Student: A two-transistor EEPROM cell in standby has a select segment and a storage segment in series, with 1.2 V on the bit line. Below threshold the current of a segment is not proportional to the voltage across it, and the two segments share the bias. Why should their leakages combine as 1/I = 1/I_s + 1/I_f, with I_s and I_f each taken at the full bias?

Lecturer: Because both currents are linear in one common variable, which the premises will give us. Take an n-channel cell in a steady state at a uniform temperature T, and write φ = kT/q for the thermal voltage, with k Boltzmann's constant and q the elementary charge. Source and body are at zero, the bit line is the drain at V_D > 0, and x runs from source to drain. The storage segment, index f, lies next to the source, and the select segment, index s, next to the drain. They meet directly, as in a split-gate channel, or through a junction whose resistance we set to zero for now. There is no generation, recombination, gate current or body current, so the same current I flows from drain to source through every cross-section.

The electrons form a nondegenerate sheet of width b, with a field-independent mobility μ and the diffusion coefficient μφ. The magnitude of their charge per area is Q = Q* exp[(ψ − V)/φ]. Here Q* is a constant, ψ(x) is the potential of the sheet, and V(x) is the quasi-Fermi potential, which runs from zero to V_D. Drift and diffusion together give

I = μb (Q dψ/dx − φ dQ/dx) = μbQ dV/dx.

Student: Nothing in that equation says that we are below threshold. Where does that enter?

Lecturer: As the premise that ψ(x) is fixed by the gates and the body, and responds neither to the electrons nor to the drain bias. With v = V/φ we then have Q = Q₀(x) exp(−v), where Q₀ does not depend on v, and the equation separates. For a segment with v₁ at its source end and v₂ at its drain end,

I = A [exp(−v₁) − exp(−v₂)],   1/A = ∫ dx/(μbφQ₀).   (1)

The integral runs over the segment, whose barrier may have any shape. The common variable is exp(−v).

Put u = V_D/φ, and let w be the value of v at the node between the segments. Then I/A_f = 1 − exp(−w) and I/A_s = exp(−w) − exp(−u). In the sum the node drops out:

I (1/A_s + 1/A_f) = 1 − exp(−u).

A segment alone, with the same ψ(x), a grounded source end and the full bias, carries I_s = A_s [1 − exp(−u)] or I_f = A_f [1 − exp(−u)]. Dividing the sum by I [1 − exp(−u)] gives

1/I = 1/I_s + 1/I_f.   (2)

Student: Could dimensional analysis have given me that without the integral?

Lecturer: It gives the variables. The five quantities I, A_s, A_f, V_D and φ involve two independent dimensions, current and voltage, so they form three pure numbers. Choose I/A_s, u and r = A_s/A_f. Dimensions require I/A_s to be a function of r and u, and leave that function open. Transport fixes it:

I/A_s = [1 − exp(−u)]/(1 + r),   or   I = I_s/(1 + r).   (3)

The function is a product, so the limits in u and in r can be taken independently.

For u ≪ 1 the bias factor is u (1 − u/2 + …), and the cell is a resistor of conductance A_s/[(1 + r)φ]. For u ≫ 1 the factor saturates at one, with the correction −exp(−u). The two leading terms are equal at u = 1, so the crossover bias is φ.

For r ≪ 1 we have I = I_s (1 − r + …), and the select segment sets the current. For r ≫ 1 we have I = I_f (1 − 1/r + …), and the storage segment sets it. The crossover is r = 1, where I is half of either current.

Student: With two equal resistors each would take half the voltage. Do two equal segments do the same?

Lecturer: They do at small u. Solving the two segment equations for the node gives

w = ln[(1 + r)/(1 + r exp(−u))].   (4)

For u ≪ 1 this is w = ur/(1 + r), the resistive divider. For u ≫ 1 there are three regimes:

r ≪ 1:   w = r [1 − exp(−u)] + …

1 ≪ r ≪ exp(u):   w = ln r + 1/r − r exp(−u) + …

r ≫ exp(u):   w = u − [exp(u) − 1]/r + …

At r = 1 and large u the node sits at φ ln 2, however large the bias, and the select segment takes the rest. The node reaches half the bias at r = exp(u/2), as substitution in (4) shows. Control of the current therefore passes to the storage segment at r = 1, while the larger share of the voltage passes to it at r = exp(u/2).

Student: The stored charge sets a threshold voltage, and r is not one. How do I get from one to the other?

Lecturer: Take each segment uniform, of length L. Let C be the capacitance per area from the sheet to gate and body together, and let ψ rise by 1/n volt for each volt on the gate, with n constant. Define the threshold U as the gate voltage at which Q₀ = Cφ. At a gate voltage V_G, equation (1) then has

A = I₀ exp(p),   p = (V_G − U)/(nφ),   I₀ = μ (b/L) Cφ².   (5)

The electrons would shift ψ by Q/C, which is at most φ exp(p), so being below threshold means exp(p) ≪ 1. The stored charge enters through U_f, which is referred to the control gate. In standby both gates are at zero, and for segments with equal I₀ and n,

r = exp[(U_f − U_s)/(nφ)].

Student: The node lifts the source end of the select segment above the body. Have you left out the body effect?

Lecturer: It is contained in exp(−w). With the node voltage V_m = wφ, the first term of (1) for that segment has the exponent

p − w = [(V_G − V_m) − U_s − (n − 1)V_m]/(nφ).

This shows the reduced gate-to-source voltage V_G − V_m together with a threshold raised by (n − 1)V_m.

Student: Then where does a cell at 1.2 V sit among these regimes?

Lecturer: At 300 K we have φ = 25.9 mV and u = 46.4. The bias correction exp(−u) is 6.9 × 10⁻²¹, so the current is saturated. For the rest take a model cell with these assumed parameters for both segments: μ = 200 cm²/(V s), b = 200 nm, L = 400 nm, C = 5 × 10⁻⁷ F/cm² and n = 1.5. Assume also a select threshold U_s = 0.5 V. All the currents that follow belong to this model. It has I₀ = 3.34 × 10⁻⁸ A and I_s = 8.40 × 10⁻¹⁴ A. For five assumed storage thresholds, (3), (4) and (5) give:

U_f in V | r | I_f in A | I in A | V_m in mV
0.3 | 0.00576 | 1.46 × 10⁻¹¹ | 8.35 × 10⁻¹⁴ | 0.148
0.4 | 0.0759 | 1.11 × 10⁻¹² | 7.81 × 10⁻¹⁴ | 1.89
0.5 | 1 | 8.40 × 10⁻¹⁴ | 4.20 × 10⁻¹⁴ | 17.9
0.6 | 13.2 | 6.37 × 10⁻¹⁵ | 5.92 × 10⁻¹⁵ | 68.6
0.7 | 174 | 4.83 × 10⁻¹⁶ | 4.81 × 10⁻¹⁶ | 133

The largest exp(p) among these segments is 4.4 × 10⁻⁴, so all are below threshold. The current comes within a fraction t of I_s once U_f lies below U_s by nφ ln[(1 − t)/t]. For 1 percent that is 178 mV, and at fixed n this width is proportional to T. The node would reach half the bias at U_f − U_s = nV_D/2 = 0.90 V.

Geometry enters the crossover logarithmically. Unequal lengths multiply r by L_f/L_s, so doubling the storage length lowers the crossover threshold by nφ ln 2 = 26.9 mV.

Student: Now let me over-erase the storage segment, meaning that U_f becomes negative. Equation (2) would put I close to I_s. But exp(p) now exceeds one for that segment, which breaks the premise behind (2). What justifies the conclusion?

Lecturer: It needs its own derivation. Keep (1) for the select segment, and let the storage electrons lower their own potential by Q/C, with C constant. With z = Q/(Cφ), and p now referring to the storage segment, the expression for Q becomes

z exp(z) = exp(p − v),   so   z = W(exp(p − v)).

Here W is the Lambert function, defined for y > 0 by W(y) exp[W(y)] = y. Differentiating gives dv = −(1 + 1/z) dz, and integrating I = μbQ dV/dx along the segment gives

I = I₀ ∫ z dv = I₀ [(z₁ − z₂) + (z₁² − z₂²)/2].   (6)

The values z₁ and z₂ belong to the source and drain ends, so z₁ = W(exp(p)). The linear term is diffusion and the quadratic term is drift.

Now write the integrand as I₀z = a(v) exp(−v), where a(v) = B exp(z₁ − z) and B = I₀z₁. Since z falls as v rises, a(v) rises from its initial value B. The storage segment therefore obeys (1) with A_f replaced by the mean of a(v) between 0 and w, weighted with exp(−v). That mean is at least B. It is at most the mean between 0 and u, which equals I_f/[1 − exp(−u)], with I_f calculated from (6) at the full bias. Putting the two extremes into (3) gives

I_s/(1 + ε) ≤ I ≤ I_s/(1 + I_s/I_f),   ε = A_s/B.   (7)

These bounds hold for every U_f.

Student: So the reciprocal rule has become an upper bound. Which bound does the current follow?

Lecturer: The lower one, when ε is small. From B [1 − exp(−w)] ≤ I ≤ A_s we get 1 − exp(−w) ≤ ε, so w is at most of order ε. Also z₁ − z ≤ v, because z changes more slowly than v. The mean of a(v) thus differs from B by a fraction of order ε at most, and

1 − I/I_s = ε + O(ε²).

The storage segment acts as a resistor with its zero-bias conductance B/φ. The rule (2) would use its current at full bias, which is I₀z₁(1 + z₁/2) when z₂ ≪ z₁. At large u it therefore underestimates the deficit 1 − I/I_s by the factor 1 + z₁/2.

This gives p two regimes. For exp(p) ≪ 1 we have z₁ = exp(p) [1 − exp(p) + …]. Then ε = r [1 + exp(p) + …] and, at large u, I_s/I_f = r [1 + exp(p)/2 + …], so both bounds close on (3). For p ≫ 1 we have z₁ = p − ln p + …, and

ε = [A_s/(I₀p)] [1 + (ln p)/p + …].

Once ε ≪ 1, the deficit falls exponentially with decreasing U_f in the first regime, and as 1/|U_f| in the second. Drift equals diffusion in the saturated current at z₁ = 2, which puts the crossover at U_f = −nφ(2 + ln 2) = −104 mV.

Student: If the rule misjudges the deficit, can I still trust that I is close to I_s?

Lecturer: Yes, by the lower bound. For any U_f ≤ 0 we have z₁ ≥ W(1), so the deficit in our model cannot exceed A_s/[I₀W(1)] = 4.4 × 10⁻⁶. Take an assumed over-erased threshold of −1 V. Then p = 25.8 and z₁ = 22.7, and the storage segment alone would carry 9.34 × 10⁻⁶ A. The deficit is ε = 1.11 × 10⁻⁷, whereas (2) would give 8.99 × 10⁻⁹. The ratio of the two is 12.3, and with either of them the cell leaks 8.40 × 10⁻¹⁴ A.

How closely does I approach I_s as the storage threshold is lowered? The plot shows the two bounds that (7) puts on the deficit, ε/(1 + ε) and the value I_s/(I_s + I_f) from rule (2), for the model cell with U_s = 0.5 V, V_D = 1.2 V and T = 300 K. Below U_s they first fall together exponentially, then flatten and separate around U_f = −0.10 V, beyond which the deficit follows the upper curve and the rule increasingly underestimates it.

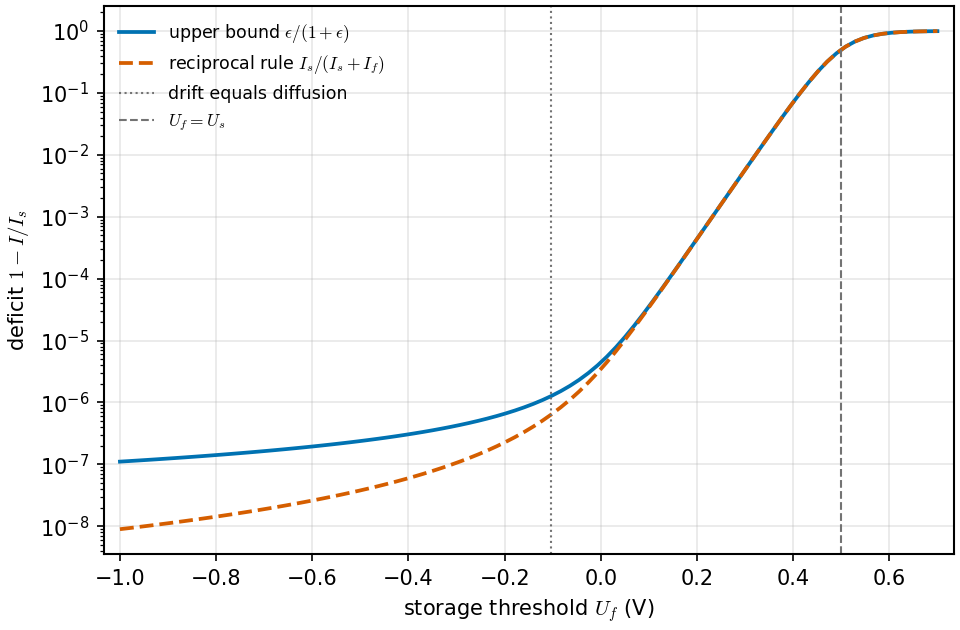

Student: Equation (2) is symmetric in the two segments, but your bounds used the storage segment's grounded end. What happens if I swap them?

Lecturer: Suppose that (1) holds for both segments, and check that supposition afterwards. Equation (4) applies with 1/r in place of r, where r = 1.6 × 10⁻¹⁷ comes from (5) with the same over-erased threshold. It puts the node at 1.00 V. The largest z in the storage segment is then exp(p − w) = 2.5 × 10⁻⁶, so the supposition is consistent: the raised node has driven the over-erased segment below threshold. The current is I_s/(1 + r) again. Here, however, r contains the extrapolated A_f of (5), which exceeds the current that this segment would carry alone. At this bias both orders leave I close to I_s, with different deficits.

Student: You also set the junction resistance to zero. Is it enough that its voltage drop be small compared with V_D?

Lecturer: The drop has to be compared with φ. Return to the original order, with both segments below threshold, and put a resistance R between them. It adds one pure number, ρ = RA_s/φ. Write i = I/A_s. The storage segment gives exp(−w) = 1 − ri, and the select segment now begins at w + ρi, so

i = (1 − ri) exp(−ρi) − exp(−u).   (8)

Expanding to first order in ρ about (3) gives

I = [I_s/(1 + r)] [1 − ρ (1 + r exp(−u))/(1 + r)² + …].

For small r the relative correction is −ρ, which at large u is the drop IR divided by φ. Comparing that drop with V_D would understate the correction by the factor u.

For large ρ take r → 0 and u ≫ 1. As long as i ≫ exp(−u), equation (8) reads i = exp(−ρi), with the solution ρi = W(ρ). Hence

1 ≪ ρ ≪ u exp(u):   I = (φ/R)(ln ρ − ln ln ρ + …).

Beyond that range, write (8) as ρi = u − ln[1 + i exp(u)] and expand the logarithm:

ρ ≫ u exp(u):   I = (V_D/R) [1 − exp(u)/ρ + …].

The resistor begins to reduce the current near ρ = 1, and it takes nearly the whole bias beyond ρ of order u exp(u). In the model ρ = 1 means R = 3.1 × 10¹¹ Ω. An assumed junction resistance of 10000 Ω gives ρ = 3.2 × 10⁻⁸.

Student: That leaves the premise that the drain does not move the barrier. If it does, a segment measured alone at the full bias has a lower barrier than it has in the cell. Does (2) survive that?

Lecturer: It acquires a correction factor. Set R = 0 again, and let the potential ψ of each segment rise by λ times the voltage across that segment, with the same constant λ > 0 for both. The currents of the separate segments each gain the factor exp(λu), so their ratio is still r. In the cell,

I = A_f exp(λw) [1 − exp(−w)] = A_s exp[λ(u − w)] [exp(−w) − exp(−u)].

Divide each equation by its prefactor and add them as before. If I_rec is the current that (2) predicts from the separate segments, the result is

I_rec/I = [r exp(λ(u − w)) + exp(λw)]/(1 + r).   (9)

Since 0 < w < u, this ratio lies between 1 and exp(λu). The rule overestimates the leakage, and the number that bounds the error is λu.

For λu ≪ 1 we may take w from (4), which gives

I_rec/I = 1 + λ [w + r(u − w)]/(1 + r) + …,

or 1 + λu/2 for equal segments. For equal segments and λu ≫ 1, drop exp(−u) against exp(−w). The node equation becomes exp[(1 + 2λ)w] [1 − exp(−w)] = exp(λu). Its solution approaches w∞ = λu/(1 + 2λ), with the correction exp(−w∞)/(1 + 2λ). With κ = (1 + λ)/(1 + 2λ),

I_rec/I = (1/2) exp(κλu) [1 + κ exp(−w∞) + …].

The crossover is at λu = 1, that is, at V_D = φ/λ.

Student: Then a small λ does not by itself protect the rule, because u is large.

Lecturer: Correct. An assumed λ = 0.02 puts the crossover at 1.29 V and gives λu = 0.928 at our bias, between the two regimes. Solving the node equation numerically for equal segments gives V_m = 31.7 mV and I_rec/I = 1.75, while the first-order formula gives 1.46.

The conclusion about over-erasure survives. At small w the storage segment carries Bw, since λ changes its current at order w². At large u the select segment carries I_s exp[−(1 + λ)w], where I_s now includes the factor exp(λu). Equating them gives w = ε exp(λu) to leading order, and

1 − I/I_s = (1 + λ) ε exp(λu) + ….

For our over-erased cell I_s rises to 2.13 × 10⁻¹³ A, and the deficit is 2.9 × 10⁻⁷.

Student: What does that imply for a whole bit line, when I do not know the storage thresholds?

Lecturer: You do not need them for an upper bound. The select current falls as its source end rises above zero, so each cell carries less than I_s whatever its stored charge. For N cells in parallel on one bit line, the total is less than N I₀ exp[λu − U_s/(nφ)]. It stays below a budget I_b if

U_s ≥ nφ ln(N I₀/I_b) + nλV_D.

For N = 1024 and I_b = 1 × 10⁻⁹ A, the model requires 0.405 V with λ = 0, and 0.441 V with the assumed λ. Our select threshold of 0.5 V meets both conditions, although a single storage segment over-erased to −1 V, without its select segment, would exceed the budget by a factor of 9300 even at λ = 0. Each doubling of the number of cells raises the required select threshold by nφ ln 2 = 26.9 mV, and each additional volt on the bit line raises it by nλ volts, which is 30 mV.